# Telling slow filling from blocked sites

Ammonia is let onto a silicon surface, Si(001), in a pulse of 10 ms. Each molecule splits into NH₂ and H, which fill two neighbouring sites for good. Afterwards the surface holds less ammonia than expected. Perhaps few of the arriving molecules stick. Perhaps they stick well, but some sites were already blocked by an impurity. The figure shows both cases, calculated for a simple model in which molecules land at random along a single row of sites, at an ammonia pressure of $10^{-3}$ Torr. "Sticking" means the probability that a molecule arriving at the empty surface stays there.

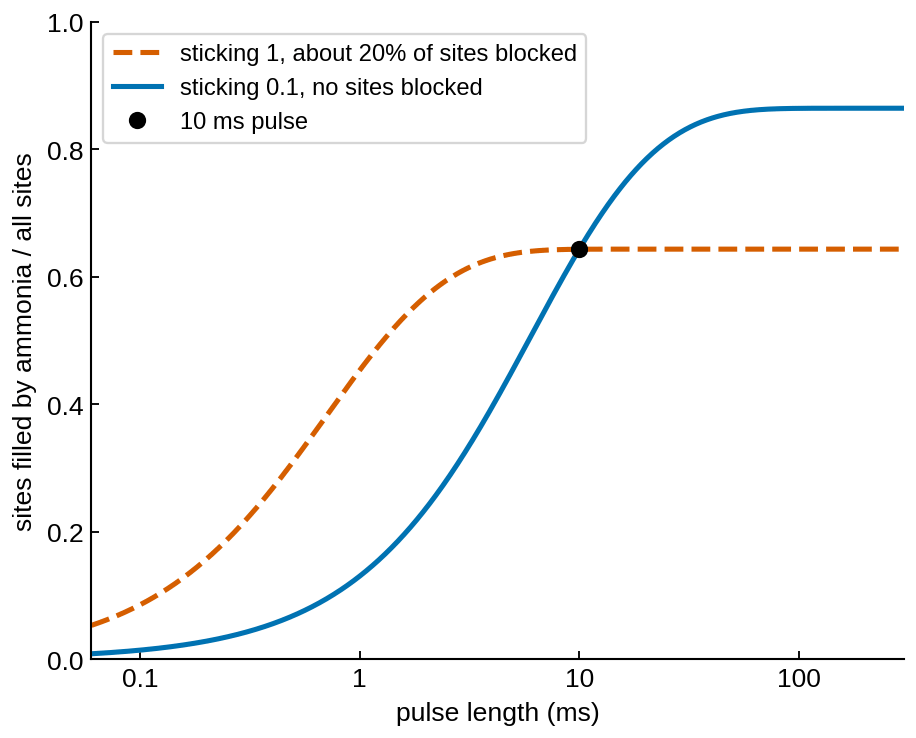

At the black point the two explanations give the same coverage, so measuring that one pulse more accurately can't decide between them. The slopes there do differ. The dashed curve has levelled off, while the solid one is still climbing. The experiment should therefore change the pulse length.

**Which length?** A lower sticking probability slows the filling but doesn't change where it ends. With a tenth of the sticking, every coverage is reached after ten times the time, and on this logarithmic axis the whole curve moves one large division to the right. Blocked sites, in contrast, lower the final level. A pulse long enough for even the slow surface to finish will separate the two effects. Follow the solid curve to 100 ms: it is flat there, so neither a small error in the pressure nor one in the pulse length matters much.

**What should be measured?** The amount of nitrogen on the surface is a good choice, because each adsorbed molecule brings one nitrogen atom and fills two sites. To choose between the two curves, the signal needn't be converted into a coverage. Prepare the surface twice in the same way, give it 10 ms once and 100 ms once, and form the ratio

$$
R=\frac{\text{nitrogen signal after 100 ms}}{\text{nitrogen signal after 10 ms}} .
$$

The unknown calibration factor cancels. For blocked sites, the dashed curve gives $R=1.0$. For poor sticking, divide the height of the solid curve at 100 ms by the height of the black point. The signal should grow by about a third, so a measurement that is good to a few per cent is enough.

The ratio has a second advantage. In the model even a clean row never fills completely, because single empty sites are left between filled neighbours and no molecule fits into them. On real Si(001), ammonia can also split across to a neighbouring row of sites, which the model leaves out and which raises the final level. The height of a plateau on its own would thus be a poor test for blocking. Whether the signal still grows after 10 ms is a safer one.

**Would a shorter pulse do better?** Look for the place where the vertical distance between the curves is greatest. It lies to the left of the crossing, between 1 and 2 ms, and the distance there is larger than between the two plateaus. But both curves are steep in that region, so a valve that opens a fraction of a millisecond late would change the result. The short pulse offers the larger contrast, the long pulse the more forgiving conditions. If time allows, use both.

**Reading the outcome.** Suppose that $R$ comes out at 1.15, between the two predictions. The surface was then still filling at 10 ms, but were sites blocked as well? The ratio alone can't say, because in the model a clean row with a sticking probability of about 0.16 gives the same value. That row would have a coverage of 0.75 after 10 ms, so here the signal must be calibrated after all. If the coverage was 0.64, as at the black point, it ends at 1.15 × 0.64 ≈ 0.74. This is well below the solid plateau, and both causes are at work.

If $R$ agrees with the solid curve, the filling is slow, though poor sticking is not the only possible reason. A pressure ten times lower than the gauge shows would give the same curve, since the filling rate depends on the product of pressure and sticking probability. Changing the pulse length separates rate from final level; to split the rate into its two factors, the pressure at the surface must be checked independently.